\section{Apparent order and activation energy under mixed control}

A metal film dissolves in an oxidising acid at a rate set jointly by the surface reaction and by the supply of oxidant. The measured order and the measured activation energy then belong to neither process alone. Both follow from one flux balance and its logarithmic differential. The derivation treats a reaction of general order $n>0$ and then sets $n=1/2$.

\subsection{Premises and conventions}

The film is flat and uniformly accessible, and the etch is in a steady state. The following premises hold throughout.

\begin{enumerate}
\item One dissolved oxidant controls the rate. Its concentration is $c_b$ in the bulk of the bath and $c_s$ at the metal surface. All other bath concentrations are fixed, and dissolved products do not affect the rate.
\item The surface consumes oxidant irreversibly with the flux $J=k\,c_s^{\,n}$, in moles per area and time. The coefficient $k>0$ depends on temperature, and the order $n$ is constant.
\item The bath delivers oxidant with the flux $J=k_m(c_b-c_s)$. The mass-transfer coefficient $k_m>0$ depends on temperature and agitation, but not on the oxidant concentration.
\item Surface and bath have the same temperature $T$. When $T$ is varied, $c_b$ and the agitation setting are held fixed.
\item Each metal atom removed consumes $s$ oxidant molecules. With the molar volume $V_m$ of the metal, the etch rate is
\begin{equation}
v=\frac{V_m}{s}\,J .
\label{eq:v}
\end{equation}
Both $V_m$ and $s$ are constants.
\end{enumerate}

Inside a logarithm, each quantity is understood to be divided by a fixed reference value of the same unit. This value drops out of every differential.

The apparent order is the slope of a logarithmic plot of etch rate against bulk concentration, at fixed temperature and agitation:
\begin{equation}
n_{\mathrm{app}}=\left(\frac{\partial\ln v}{\partial\ln c_b}\right)_{T,\,k_m}.
\label{eq:ndef}
\end{equation}
Activation energies are molar and are defined by local Arrhenius slopes. With the gas constant $R$,
\begin{equation}
E_k=-R\,\frac{d\ln k}{d(1/T)},\qquad
E_m=-R\,\frac{d\ln k_m}{d(1/T)},\qquad
E_{\mathrm{app}}=-R\left(\frac{\partial\ln v}{\partial(1/T)}\right)_{c_b}.
\label{eq:edef}
\end{equation}
The derivative of $k_m$ is taken at a fixed agitation setting. Because $V_m/s$ is constant, equation \eqref{eq:v} gives $d\ln v=d\ln J$, so $J$ may replace $v$ in both definitions.

\subsection{How a half-order surface reaction can arise}

A simple electrochemical model supplies the order $1/2$. Let the metal dissolve anodically while the oxidant is reduced cathodically on the same surface at the electrode potential $\phi$. Express both partial rates as equivalent oxidant fluxes, and neglect their reverse reactions. Let both depend exponentially on potential, with the same coefficient $b$ and opposite signs:
\begin{equation}
J_a=A\,e^{b\phi},\qquad J_c=B\,c_s\,e^{-b\phi}.
\end{equation}
No external current flows, so the potential settles where $J_a=J_c=J$. Multiplying the two expressions removes the potential:
\begin{equation}
J^2=J_aJ_c=A\,B\,c_s,\qquad J=\sqrt{AB}\;c_s^{1/2}.
\label{eq:half}
\end{equation}
This is premise 2 with $n=1/2$ and $k=\sqrt{AB}$. More oxidant also raises the potential, and equal potential coefficients make the resulting rate proportional to the square root of $c_s$. The derivation below needs the rate law itself and does not depend on this particular origin.

\subsection{The flux balance and the fraction of the limiting rate}

In the steady state, oxidant does not accumulate at the surface. Consumption therefore equals delivery:
\begin{equation}
J=k\,c_s^{\,n}=k_m(c_b-c_s).
\label{eq:balance}
\end{equation}
For given $k_m$ and $c_b$, delivery has the upper bound $J_m=k_mc_b$, approached as $c_s\to0$. This is the diffusion-limited flux. Define the fraction of it that is in use:
\begin{equation}
\theta=\frac{J}{J_m}=\frac{k_m(c_b-c_s)}{k_mc_b}=1-\frac{c_s}{c_b}.
\label{eq:theta}
\end{equation}
Hence $c_s=(1-\theta)c_b$. A small $\theta$ means that the surface sees nearly the bulk concentration, and a $\theta$ near one means that it is nearly depleted.

The flux in the absence of depletion is $J_k=k\,c_b^{\,n}$. Its ratio to the diffusion-limited flux is
\begin{equation}
\lambda=\frac{J_k}{J_m}=\frac{k\,c_b^{\,n-1}}{k_m}.
\label{eq:lambda}
\end{equation}
Insert $c_s=(1-\theta)c_b$ into $J=k\,c_s^{\,n}$ and divide by $J_m$. The result is
\begin{equation}
\theta=\lambda(1-\theta)^n,
\qquad\text{or}\qquad
\frac{\theta}{(1-\theta)^n}=\lambda .
\label{eq:implicit}
\end{equation}
On $0<\theta<1$, the left side of the second form rises continuously from zero to infinity. Each positive $\lambda$ therefore gives exactly one $\theta$. Slow reaction, $\lambda\to0$, gives $\theta\to0$, while fast reaction, $\lambda\to\infty$, gives $\theta\to1$.

\subsection{The logarithmic differential}

Small changes in temperature, agitation and concentration alter $k$, $k_m$ and $c_b$. The surface concentration adjusts so that both parts of equation \eqref{eq:balance} remain true. The reaction law gives
\begin{equation}
d\ln J=d\ln k+n\,d\ln c_s .
\label{eq:dreact}
\end{equation}
The delivery law gives, by the product rule,
\begin{equation}
dJ=(c_b-c_s)\,dk_m+k_m\,dc_b-k_m\,dc_s .
\end{equation}
Divide by $J=k_m(c_b-c_s)$ and write $dc=c\,d\ln c$ for each concentration:
\begin{equation}
d\ln J=d\ln k_m+\frac{c_b}{c_b-c_s}\,d\ln c_b-\frac{c_s}{c_b-c_s}\,d\ln c_s .
\end{equation}
Equation \eqref{eq:theta} turns the two fractions into $1/\theta$ and $(1-\theta)/\theta$. Multiplication by $\theta$ then yields
\begin{equation}
\theta\,d\ln J=\theta\,d\ln k_m+d\ln c_b-(1-\theta)\,d\ln c_s .
\label{eq:dtrans}
\end{equation}

The surface concentration can now be eliminated. Equation \eqref{eq:dreact} gives $n\,d\ln c_s=d\ln J-d\ln k$. Multiply equation \eqref{eq:dtrans} by $n$ and insert this expression:
\begin{equation}
n\theta\,d\ln J=n\theta\,d\ln k_m+n\,d\ln c_b-(1-\theta)(d\ln J-d\ln k).
\end{equation}
Collect the terms in $d\ln J$ on the left and define
\begin{equation}
N=1-\theta+n\theta .
\label{eq:N}
\end{equation}
This denominator is positive, because $n>0$ and $0<\theta<1$. Division by it gives the central relation
\begin{equation}
d\ln J=\frac{(1-\theta)\,d\ln k+n\theta\,d\ln k_m+n\,d\ln c_b}{N}.
\label{eq:master}
\end{equation}

\subsection{Apparent order and apparent activation energy}

For the apparent order, temperature and agitation are fixed, so $d\ln k=d\ln k_m=0$. Equation \eqref{eq:master} and definition \eqref{eq:ndef} give
\begin{equation}
\boxed{\,n_{\mathrm{app}}=\frac{n}{1-\theta+n\theta}\,}
\label{eq:napp}
\end{equation}
For the apparent activation energy, the bulk concentration is fixed, so $d\ln c_b=0$. Divide equation \eqref{eq:master} by $d(1/T)$, multiply by $-R$ and use definitions \eqref{eq:edef}:
\begin{equation}
\boxed{\,E_{\mathrm{app}}=\frac{(1-\theta)E_k+n\theta E_m}{1-\theta+n\theta}\,}
\label{eq:eapp}
\end{equation}

The limits check both results. For $\theta\to0$ they become $n_{\mathrm{app}}\to n$ and $E_{\mathrm{app}}\to E_k$, the values of the surface reaction. For $\theta\to1$ they become $n_{\mathrm{app}}\to1$ and $E_{\mathrm{app}}\to E_m$. The order tends to one because the delivery law is linear in concentration.

\subsection{One weight for order, temperature and agitation}

Define the weight of mass transfer as
\begin{equation}
w=\frac{n\theta}{1-\theta+n\theta},\qquad
1-w=\frac{1-\theta}{1-\theta+n\theta}.
\label{eq:w}
\end{equation}
The weight lies between zero and one. Equation \eqref{eq:eapp} becomes the weighted mean
\begin{equation}
E_{\mathrm{app}}=(1-w)E_k+wE_m ,
\label{eq:mean}
\end{equation}
so $E_{\mathrm{app}}$ lies between $E_k$ and $E_m$ when these differ. The order obeys a similar relation:
\begin{equation}
(1-w)n+w=\frac{(1-\theta)n+n\theta}{N}=\frac{n}{N}=n_{\mathrm{app}} .
\label{eq:nmean}
\end{equation}
It is the weighted mean of the reaction order $n$ and the transport order one.

The same weight describes agitation. At fixed temperature and bulk concentration, equation \eqref{eq:master} reduces to
\begin{equation}
\left(\frac{\partial\ln v}{\partial\ln k_m}\right)_{T,\,c_b}=w .
\label{eq:stir}
\end{equation}
A small relative change in $k_m$ thus reaches the etch rate multiplied by $w$.

The weight $w$ differs from the fraction $\theta$ unless $n=1$. Reaction and mass transfer have equal weights when $1-\theta=n\theta$, hence at $\theta=1/(1+n)$. For a half-order reaction this is $\theta=2/3$. At $\theta=1/2$ the weight of mass transfer is then $1/3$, and the reaction still contributes two thirds of the apparent activation energy's weighting.

For $n\neq1$, equation \eqref{eq:nmean} can be solved for the weight:
\begin{equation}
w=\frac{n_{\mathrm{app}}-n}{1-n}.
\label{eq:winv}
\end{equation}
A measured apparent order therefore reveals the weight, provided that the intrinsic order is known. For $n=1$ the apparent order is one at every $\theta$ and carries no such information. Equation \eqref{eq:stir} then still gives the weight from a known change in $k_m$.

\subsection{Closed form for the half-order reaction}

Set $n=1/2$. The general results become
\begin{equation}
n_{\mathrm{app}}=\frac{1}{2-\theta},\qquad
w=\frac{\theta}{2-\theta},\qquad
E_{\mathrm{app}}=\frac{2(1-\theta)E_k+\theta E_m}{2-\theta}.
\label{eq:halfresults}
\end{equation}
The fraction $\theta$ itself follows from equation \eqref{eq:implicit}, which reads $\theta=\lambda\sqrt{1-\theta}$. Both sides are positive, so squaring introduces no extra solution in $0<\theta<1$:
\begin{equation}
\theta^2+\lambda^2\theta-\lambda^2=0 .
\end{equation}
The product of the two roots is $-\lambda^2$, so one root is positive and one is negative. The positive root is
\begin{equation}
\theta=\frac{-\lambda^2+\lambda\sqrt{\lambda^2+4}}{2}
=\frac{2\lambda}{\lambda+\sqrt{\lambda^2+4}} .
\label{eq:root}
\end{equation}
The second form follows by multiplying numerator and denominator by $\sqrt{\lambda^2+4}+\lambda$. It expresses the rate directly through the two limiting fluxes, since $J=\theta J_m$ and $\lambda=J_k/J_m$.

Equation \eqref{eq:winv} becomes $w=2n_{\mathrm{app}}-1$. If $E_m$ is known, equation \eqref{eq:mean} then returns the activation energy of the surface reaction:
\begin{equation}
E_k=\frac{E_{\mathrm{app}}-(2n_{\mathrm{app}}-1)E_m}{2(1-n_{\mathrm{app}})} .
\label{eq:recover}
\end{equation}
The denominator equals $1-w$. With $n_{\mathrm{app}}$ and $E_m$ fixed, an error in $E_{\mathrm{app}}$ is therefore multiplied by $1/(1-w)$ in $E_k$. This factor grows without bound as the etch approaches the diffusion limit.

\subsection{Why the plots bend}

The apparent quantities are local slopes, because $\theta$ changes with temperature and concentration. Take the logarithm of equation \eqref{eq:implicit} and differentiate:
\begin{equation}
\left(\frac{1}{\theta}+\frac{n}{1-\theta}\right)d\theta=d\ln\lambda,
\qquad
d\theta=\frac{\theta(1-\theta)}{N}\,d\ln\lambda .
\label{eq:dtheta}
\end{equation}
At fixed $c_b$, equation \eqref{eq:lambda} gives
\begin{equation}
\frac{d\ln\lambda}{d(1/T)}=-\frac{E_k-E_m}{R}.
\end{equation}
Differentiation of equation \eqref{eq:w}, with $dN/d\theta=n-1$, gives
\begin{equation}
\frac{dw}{d\theta}=\frac{nN-n\theta(n-1)}{N^2}=\frac{n}{N^2}.
\end{equation}
Now let $E_k$ and $E_m$ be constant over the temperature interval. Equation \eqref{eq:mean} then gives $dE_{\mathrm{app}}=-(E_k-E_m)\,dw$. The chain rule combines the three derivatives:
\begin{equation}
\frac{dE_{\mathrm{app}}}{d(1/T)}
=\frac{(E_k-E_m)^2}{R}\,\frac{n\theta(1-\theta)}{N^3}.
\label{eq:curveE}
\end{equation}
The right side is positive whenever $E_k\neq E_m$. Heating lowers $1/T$ and therefore lowers $E_{\mathrm{app}}$. Since $E_{\mathrm{app}}$ is $-R$ times the Arrhenius slope, a plot of $\ln v$ against $1/T$ is concave.

The order changes in a similar way. At fixed temperature and agitation, equation \eqref{eq:lambda} gives $d\ln\lambda=-(1-n)\,d\ln c_b$. Equation \eqref{eq:napp} gives $dn_{\mathrm{app}}/d\theta=n(1-n)/N^2$. Together with equation \eqref{eq:dtheta},
\begin{equation}
\frac{dn_{\mathrm{app}}}{d\ln c_b}
=-\frac{n(1-n)^2\,\theta(1-\theta)}{N^3}.
\label{eq:curven}
\end{equation}
For the half-order reaction, dilution raises $\lambda$ and moves the etch towards the diffusion limit. The apparent order runs from $1/2$ in the concentrated limit to one in the dilute limit, with $k$ and $k_m$ held fixed.

\subsection{Numerical illustration: a metal film in an oxidising acid}

Consider a model metal film that dissolves by a half-order reaction. The bath is at 300 K and contains oxidant at 100 mol/m$^3$. The remaining parameters are assumed:

\begin{itemize}
\item mass-transfer coefficient at this temperature: $k_m=$ 10⁻⁵ m/s;
\item reaction flux without depletion at this temperature: $J_k=$ 1.5 × 10⁻³ mol/(m$^2$\,s);
\item activation energies: $E_k=$ 60 kJ/mol and $E_m=$ 15 kJ/mol, both constant;
\item molar volume of the metal: $V_m=$ 7 cm$^3$/mol;
\item oxidant molecules consumed per metal atom: $s=$ 2.
\end{itemize}

\paragraph{Operating point.} The diffusion-limited flux $J_m=k_mc_b$ is 0.00100 mol/(m$^2$\,s). The ratio of the limiting fluxes is $\lambda=$ 1.50. Equation \eqref{eq:root} then gives $\theta=$ 0.750. The surface concentration $(1-\theta)c_b$ is 25 mol/m$^3$, and equation \eqref{eq:v} gives an etch rate of 2.62 nm/s.

\paragraph{Apparent quantities.} Equation \eqref{eq:halfresults} gives the apparent order $n_{\mathrm{app}}=$ 0.800 and the mass-transfer weight $w=$ 0.600. The apparent activation energy is 33 kJ/mol. Inserting this energy, the apparent order and $E_m$ into equation \eqref{eq:recover} returns $E_k=$ 60 kJ/mol, as it must.

\paragraph{Temperature control.} Since $d(1/T)=-dT/T^2$, the relative change in etch rate per kelvin is $E_{\mathrm{app}}/(RT^2)$. Here it is 4.41 \% per kelvin. With $E_k$ in place of $E_{\mathrm{app}}$, the result would be 8.02 \% per kelvin. The difference comes from the share of control held by mass transfer.

\paragraph{A temperature series.} At another temperature, $k$ and $k_m$ follow their Arrhenius laws, and $\lambda$ is multiplied by
\begin{equation}
\exp\left[-\frac{E_k-E_m}{R}\left(\frac1T-\frac1{T_0}\right)\right],
\end{equation}
where $T_0$ is the bath temperature stated first. Repeating the calculation at three temperatures gives the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $\theta$ & $n_{\mathrm{app}}$ & $E_{\mathrm{app}}$ (kJ/mol) & $v$ (nm/s)\\
\hline
290 & 0.544 & 0.687 & 43.2 & 1.55\\
300 & 0.750 & 0.800 & 33 & 2.62\\
310 & 0.890 & 0.901 & 23.9 & 3.78\\
\hline
\end{tabular}
\end{center}

As the bath warms, $\theta$ and the apparent order rise while the apparent activation energy falls, in agreement with equation \eqref{eq:curveE}.

The plot below shows the etch rate on a logarithmic scale against $1/T$, together with the rates for $J=J_k$ and $J=J_m$, at a fixed bulk concentration of 100 mol/m$^3$ and fixed agitation, with $E_k=$ 60 kJ/mol and $E_m=$ 15 kJ/mol. The two limiting rates are straight lines that cross where $\lambda=1$. The actual rate stays below both and bends from the steep reaction line in the cold bath towards the flatter diffusion line in the warm bath.

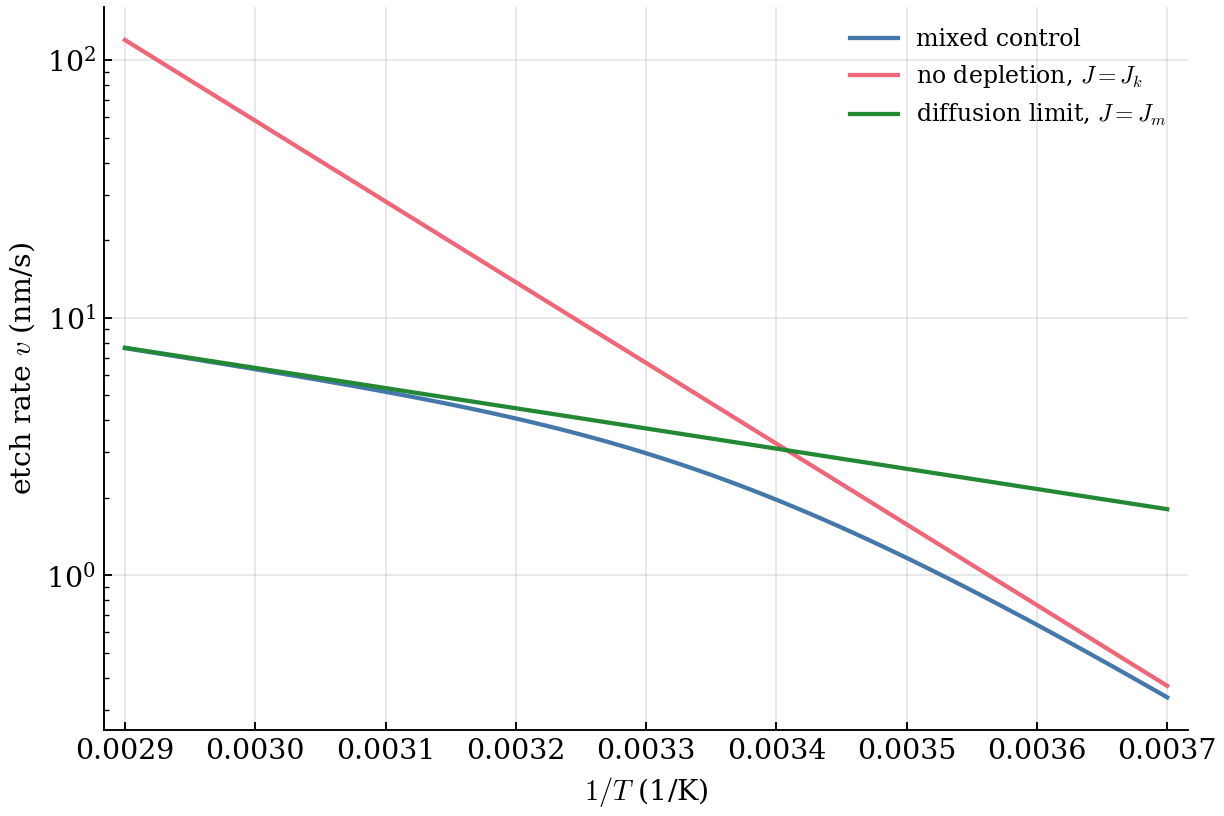

\paragraph{Two-point evaluation.} An activation energy calculated from the rates $v_1$ and $v_2$ at the outer temperatures $T_1<T_2$ is an average of the local values. Integrating the definition of $E_{\mathrm{app}}$ gives
\begin{equation}
\frac{R\ln(v_2/v_1)}{1/T_1-1/T_2}
=\frac{1}{1/T_1-1/T_2}\int_{1/T_2}^{1/T_1}E_{\mathrm{app}}\,d(1/T).
\end{equation}
For the tabulated interval, this average is 33.4 kJ/mol. It describes the chosen temperature interval and bath conditions of the model, whereas $E_k$ describes its surface reaction.